\section*{Question}

\textbf{How does one critical seed give both the interfacial free energy and the nucleation rate?}

I insert a spherical crystal seed into an undercooled metal melt and run molecular dynamics at fixed temperature and pressure. I adjust the temperature until the seed grows in half of the runs and melts in the other half. I am then supposed to call its number of atoms $N_c$ and use
\begin{equation*}
N_c=\frac{32\pi\gamma^3}{3\rho_s^2|\Delta\mu|^3},\qquad
J=\rho f^+\sqrt{\frac{|\Delta\mu|}{6\pi kTN_c}}\;
\exp\left(-\frac{N_c|\Delta\mu|}{2kT}\right),
\end{equation*}
with $f^+=\langle(\Delta N)^2\rangle/2t$, to get the interfacial free energy $\gamma$ and the rate $J$. How are these derived? Why is the fifty-fifty seed the top of the barrier, why do two different densities appear, and why does a mean-square displacement measure an attachment rate? How does an error in $N_c$ affect the results?

\section*{Answer}

The formulas follow from treating the cluster size as a random walk over a free-energy barrier. The same walk determines the steady flux, the probability that a seed grows and the spreading of its size, which is why the last two can be used to find the first.

\subsection*{Premises}

Consider a one-component liquid at fixed pressure and at a temperature $T$ below the melting point $T_m$. Let $k$ be Boltzmann's constant and $|\Delta\mu|=\mu_l-\mu_s>0$ the difference between the chemical potentials per atom of bulk liquid and bulk solid at that temperature and pressure. The rate $J$ counts nucleation events per unit volume of liquid and unit time.

\begin{enumerate}
\item A cluster of $n$ atoms is an incompressible sphere with the number density $\rho_s$ of the bulk solid. Its free energy of formation $\Delta G(n)$ is the bulk term $-n|\Delta\mu|$ plus $\gamma$ times its area, with $\gamma$ independent of size and orientation.
\item Clusters are dilute and independent. In a liquid constrained to remain metastable, their equilibrium number per unit volume is
\begin{equation}\label{eq:ceq}
C_n^{\rm eq}=\rho\,e^{-\Delta G(n)/kT},
\end{equation}
where $\rho$ is the number density of the liquid. This normalisation counts each liquid atom as one possible site.
\item The size is a Markov variable that changes by single atoms. A cluster gains an atom at the rate $f_n^+$ and loses one at the rate $f_n^-$, and the rates obey detailed balance:
\begin{equation}\label{eq:db}
f_n^+C_n^{\rm eq}=f_{n+1}^-C_{n+1}^{\rm eq}.
\end{equation}
\item The barrier is high compared with $kT$, its top extends over many integer sizes, and $f_n^+$ changes by a small fraction across the top.
\end{enumerate}

The two densities therefore have different jobs: $\rho_s$ converts a number of atoms into an area, and $\rho$ converts a probability per site into a number per volume.

\subsection*{1. The barrier and the interfacial free energy}

A sphere of $n$ atoms has the radius $r=(3n/4\pi\rho_s)^{1/3}$ and the area $4\pi r^2=(36\pi)^{1/3}(n/\rho_s)^{2/3}$. Premise 1 gives
\begin{equation}\label{eq:G}
\Delta G(n)=-n|\Delta\mu|+c\,n^{2/3},\qquad
c=\left(\frac{36\pi}{\rho_s^2}\right)^{1/3}\gamma .
\end{equation}
The derivative $-|\Delta\mu|+\tfrac23c\,n^{-1/3}$ vanishes at
\begin{equation}\label{eq:Nc}
N_c=\left(\frac{2c}{3|\Delta\mu|}\right)^3
=\frac{32\pi\gamma^3}{3\rho_s^2|\Delta\mu|^3}.
\end{equation}
Solving for $\gamma$ gives the first seeding equation,
\begin{equation}\label{eq:gamma}
\gamma=|\Delta\mu|\left(\frac{3\rho_s^2N_c}{32\pi}\right)^{1/3}.
\end{equation}

By \eqref{eq:Nc}, $c=\tfrac32|\Delta\mu|N_c^{1/3}$, so the surface term at $N_c$ is $\tfrac32N_c|\Delta\mu|$. The height and curvature at the stationary point are then
\begin{align}
\Delta G_c&=-N_c|\Delta\mu|+\tfrac32N_c|\Delta\mu|=\tfrac12N_c|\Delta\mu|,\label{eq:Gc}\\
\Delta G''(N_c)&=-\tfrac29c\,N_c^{-4/3}=-\frac{|\Delta\mu|}{3N_c}.\label{eq:curv}
\end{align}
The curvature is negative, so this point is a maximum. Neither expression contains $\gamma$ or $\rho_s$ once $N_c$ is known. I write $B=\Delta G_c/kT$ for the reduced barrier.

The driving force comes from the two bulk phases. With $\Delta h=h_l-h_s$ their enthalpy difference per atom, the Gibbs--Helmholtz relation at fixed pressure reads $\partial(|\Delta\mu|/T)/\partial T=-\Delta h/T^2$. Since $|\Delta\mu|$ vanishes at $T_m$,
\begin{equation}\label{eq:dmu}
|\Delta\mu|=T\int_T^{T_m}\frac{\Delta h(T')}{T'^2}\,dT'
=\Delta h\left(1-\frac{T}{T_m}\right),
\end{equation}
where the last form takes $\Delta h$ to be constant.

\subsection*{2. The steady flux}

Let $C_n$ be the actual number of clusters per volume and $u_n=C_n/C_n^{\rm eq}$. By \eqref{eq:db}, the net flux from size $n$ to size $n+1$ is
\begin{equation}\label{eq:flux}
J_n=f_n^+C_n-f_{n+1}^-C_{n+1}=f_n^+C_n^{\rm eq}\,(u_n-u_{n+1}).
\end{equation}
Conservation of clusters gives $dC_n/dt=J_{n-1}-J_n$, so in a steady state all $J_n$ have one value $J$.

As boundary conditions, keep the smallest clusters in equilibrium, $u_1=1$, and remove clusters at a size $M$ well beyond the top, $u_M=0$. Divide \eqref{eq:flux} by $f_n^+C_n^{\rm eq}$ and sum from $1$ to $M-1$. The differences of $u_n$ telescope to $u_1-u_M=1$, and with \eqref{eq:ceq},
\begin{equation}\label{eq:sum}
\frac1J=\sum_{n=1}^{M-1}\frac{1}{f_n^+C_n^{\rm eq}}
=\frac1\rho\sum_{n=1}^{M-1}\frac{e^{\Delta G(n)/kT}}{f_n^+}.
\end{equation}

\subsection*{3. The Zeldovich factor}

The exponential in \eqref{eq:sum} peaks at $N_c$. Expanding with \eqref{eq:Gc} and \eqref{eq:curv},
\begin{equation}\label{eq:parab}
\frac{\Delta G(n)}{kT}\simeq B-\frac{(n-N_c)^2}{2\sigma^2},\qquad
\sigma^2=\frac{3kTN_c}{|\Delta\mu|}=\frac{3N_c^2}{2B}.
\end{equation}
Premise 4 now has a quantitative form. The condition $\sigma\gg1$ lets us replace the sum by an integral. The condition $B\gg1$ gives $\sigma\ll N_c$, so together with $M-N_c\gg\sigma$ it lets us extend both limits to infinity. The slowly varying rate can be replaced by its value at the top, $f^+\equiv f_{N_c}^+$. Hence
\begin{equation}
\frac1J\simeq\frac{e^B}{\rho f^+}\int_{-\infty}^{\infty}e^{-(n-N_c)^2/2\sigma^2}\,dn
=\frac{e^B}{\rho f^+}\sqrt{2\pi}\,\sigma .
\end{equation}
Inverting gives the second seeding equation,
\begin{equation}\label{eq:J}
J=\rho f^+Z\,e^{-\Delta G_c/kT},\qquad
Z=\frac{1}{\sqrt{2\pi}\,\sigma}=\sqrt{\frac{|\Delta\mu|}{6\pi kTN_c}} .
\end{equation}
The Zeldovich factor $Z$ is the reciprocal of the effective number of sizes in the barrier region. Its $6\pi$ is the $2\pi$ of the Gaussian integral times the $3$ of the curvature.

\subsection*{4. Why the fifty-fifty seed marks the top}

Let $q_n$ be the probability that a seed of size $n$ reaches $M$ before it shrinks to size $1$, so that $q_1=0$ and $q_M=1$. Its first jump is upward with probability $f_n^+/(f_n^++f_n^-)$ and downward otherwise. The Markov property then gives
\begin{equation}
f_n^+(q_{n+1}-q_n)=f_n^-(q_n-q_{n-1}).
\end{equation}
Multiply by $C_n^{\rm eq}$ and use \eqref{eq:db} on the right. The result says that $f_n^+C_n^{\rm eq}(q_{n+1}-q_n)$ is independent of $n$. The increments of $q_n$ add up to one, so by \eqref{eq:sum} this constant is $J$, and
\begin{equation}\label{eq:q}
q_n=J\sum_{m=1}^{n-1}\frac{1}{f_m^+C_m^{\rm eq}}
\simeq\frac12\left[1+\operatorname{erf}\left(\sqrt\pi\,Z\,(n-N_c)\right)\right].
\end{equation}
The last form uses the Gaussian of step 3. In this approximation $q=1/2$ at $n=N_c$, and the slope $dq/dn$ there equals $Z$. A seed that grows in half of the runs therefore measures $N_c$ at that temperature.

\subsection*{5. The attachment rate}

Start many runs at $n=N_c$ and put $\Delta N=n(t)-N_c$. A jump by $\pm1$ changes $(\Delta N)^2$ by $1\pm2\Delta N$, so the average over runs obeys
\begin{equation}\label{eq:mom}
\frac{d\langle(\Delta N)^2\rangle}{dt}
=\langle f_n^++f_n^-\rangle+2\langle\Delta N\,(f_n^+-f_n^-)\rangle .
\end{equation}
Near the top set $f_n^+=f^+$. Detailed balance and \eqref{eq:parab} give, for $\sigma\gg1$,
\begin{equation}
f_n^-=f^+e^{[\Delta G(n)-\Delta G(n-1)]/kT}
\simeq f^+\left(1-\frac{\Delta N}{\sigma^2}\right).
\end{equation}
The drift $f_n^+-f_n^-=f^+\Delta N/\sigma^2$ is linear in $\Delta N$, so the mean $\langle\Delta N\rangle$ stays at its initial value of zero. The right side of \eqref{eq:mom} becomes $2f^++2f^+\langle(\Delta N)^2\rangle/\sigma^2$, and the solution that starts from zero is
\begin{equation}\label{eq:msd}
\langle(\Delta N)^2\rangle=\sigma^2\left(e^{2f^+t/\sigma^2}-1\right)
=2f^+t\left(1+\frac{f^+t}{\sigma^2}+\dots\right).
\end{equation}
This gives the third seeding equation,
\begin{equation}\label{eq:f}
f^+=\frac{\langle(\Delta N)^2\rangle}{2t},\qquad t\ll\frac{\sigma^2}{f^+}.
\end{equation}
The factor $2$ arises because attachments and detachments are equally frequent at the top and each adds one to the mean square.

\subsection*{6. Corrections from the asymmetry of the barrier}

To go beyond the parabola, assume in addition that attachment is proportional to area, $f_n^+=f^+(n/N_c)^{2/3}$. Substituting $n=N_c(1+s)^3$ gives $dn/f_n^+=3N_c\,ds/f^+$ and, from \eqref{eq:G}, $\Delta G/kT=B(1-3s^2-2s^3)$. Expanding the cubic term in the integral form of \eqref{eq:sum},
\begin{equation}\label{eq:exp}
\frac1J\simeq\frac{3N_ce^B}{\rho f^+}\int_{-\infty}^{\infty}
e^{-3Bs^2}\left(1-2Bs^3+2B^2s^6-\dots\right)ds .
\end{equation}
The first term reproduces \eqref{eq:J}, and the second integrates to zero. The Gaussian has the variance $1/(6B)$, so the third contributes the fraction $2B^2\cdot15/(6B)^3=5/(36B)$. To first order in $1/B$, the rate \eqref{eq:J} is thus multiplied by $1-5/(36B)$.

The odd term does affect the partial sum in \eqref{eq:q}. It removes the weight $2B\int_0^\infty s^3e^{-3Bs^2}ds=1/(9B)$ from $s>0$ and adds it to $s<0$. Since the integrand equals one at $s=0$, the median moves to $s=-1/(9B)$, a change in size of $-N_c/(3B)$. By the midpoint rule, a sum ending at $n-1$ corresponds to an integral ending at $n-\tfrac12$. The fifty-fifty size is therefore
\begin{equation}\label{eq:half}
N_{1/2}\simeq N_c-\frac{N_c}{3B}+\frac12
=N_c-\frac{2kT}{3|\Delta\mu|}+\frac12 .
\end{equation}
The relative offset is small under premise 4, but it enters the exponent. Using $N_{1/2}$ in place of $N_c$ in \eqref{eq:Gc} multiplies the estimated rate by $\exp[\tfrac13-|\Delta\mu|/(4kT)]$ to leading order.

\subsection*{7. Propagation of errors}

At fixed temperature and densities, the logarithmic differentials of \eqref{eq:gamma} and \eqref{eq:J} are
\begin{align}
\frac{\delta\gamma}{\gamma}&=\frac{\delta|\Delta\mu|}{|\Delta\mu|}+\frac13\frac{\delta N_c}{N_c},\label{eq:eg}\\
\delta\ln J&=\frac{\delta f^+}{f^+}-\left(B-\tfrac12\right)\frac{\delta|\Delta\mu|}{|\Delta\mu|}
-\left(B+\tfrac12\right)\frac{\delta N_c}{N_c}.\label{eq:eJ}
\end{align}
A relative error in $N_c$ is divided by three in $\gamma$ and multiplied by $B+\tfrac12$ in $\ln J$. For $K$ independent runs at $q=1/2$, the fraction that grows has the binomial standard deviation $1/(2\sqrt K)$. Dividing by the slope $Z$ of \eqref{eq:q} gives the standard error
\begin{equation}\label{eq:dN}
\delta N_c=\frac{1}{2Z\sqrt K}.
\end{equation}

\subsection*{8. Numerical illustration}

Take a model of a chip wiring metal that has been melted and undercooled. Its assumed parameters are $T_m=1400$~K, a constant $\Delta h=0.13$~eV, $\rho_s=80$~nm$^{-3}$ and $\rho=76$~nm$^{-3}$, and all results below belong to this model. As made-up simulation readings, let a seed of $400$ atoms grow in half of $K=100$ runs at $T=1100$~K, with $\langle(\Delta N)^2\rangle=200$ after $t=1$~ps.

Equation \eqref{eq:dmu} gives $|\Delta\mu|=27.9$~meV, or $0.294\,kT$. Taking the seed size as $N_c$, the critical radius is $1.06$~nm, and \eqref{eq:gamma}, \eqref{eq:Gc}, \eqref{eq:f} and \eqref{eq:J} give
\begin{align*}
\gamma&=0.189\ \mathrm{J\,m^{-2}},\\
\Delta G_c&=5.57\ \mathrm{eV}=58.8\,kT,\\
f^+&=100\ \mathrm{ps^{-1}},\\
Z&=0.00624,\\
J&=1.4 \times 10^{15}\ \mathrm{m^{-3}\,s^{-1}}.
\end{align*}

The width $\sigma=63.9$ lies between one and $N_c$ as step 3 requires. The time $\sigma^2/f^+$ is $40.8$~ps, so the first correction in \eqref{eq:msd} is $2.4$ per cent.

With attachment proportional to area and $M=800$, summing \eqref{eq:sum} term by term gives $0.9976$ times the rate \eqref{eq:J}, compared with $1-5/(36B)=0.9976$. The sum in \eqref{eq:q} gives $q_{N_c}=0.511$, compared with $\tfrac12+Z(N_c-N_{1/2})=0.511$ from \eqref{eq:half}. Identifying the fifty-fifty seed with $N_c$ thus overestimates the rate by a factor of $1.3$.

The sampling uncertainty is larger than this bias. Equation \eqref{eq:dN} gives $\delta N_c=8.0$ atoms, which by \eqref{eq:eg} and \eqref{eq:eJ} is a standard error of $0.67$ per cent in $\gamma$ and of $1.2$ in $\ln J$, a factor of $3.3$ in the nucleation rate.

The growth probability $q_n$, in the Gaussian form of \eqref{eq:q}, is plotted against seed size at $T=1100$~K and at 10~K below and above it, with $\gamma$ and $\rho_s$ held fixed. At $T$ it crosses one half at $N_c=400$ with the slope $Z$, and the rise is spread over about $1/Z=160$ atoms, which is why many runs are needed to locate the top. Cooling moves the crossing to $363$ atoms and warming moves it to $443$, so adjusting the temperature can make a given seed critical.

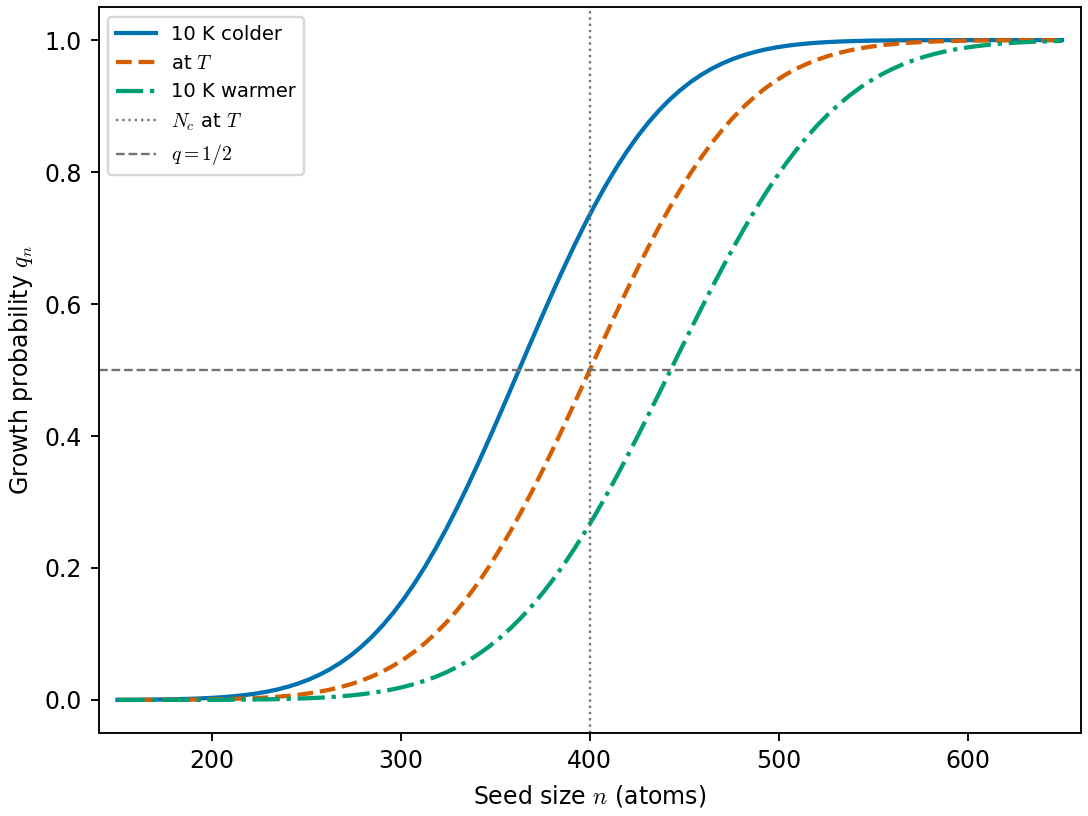

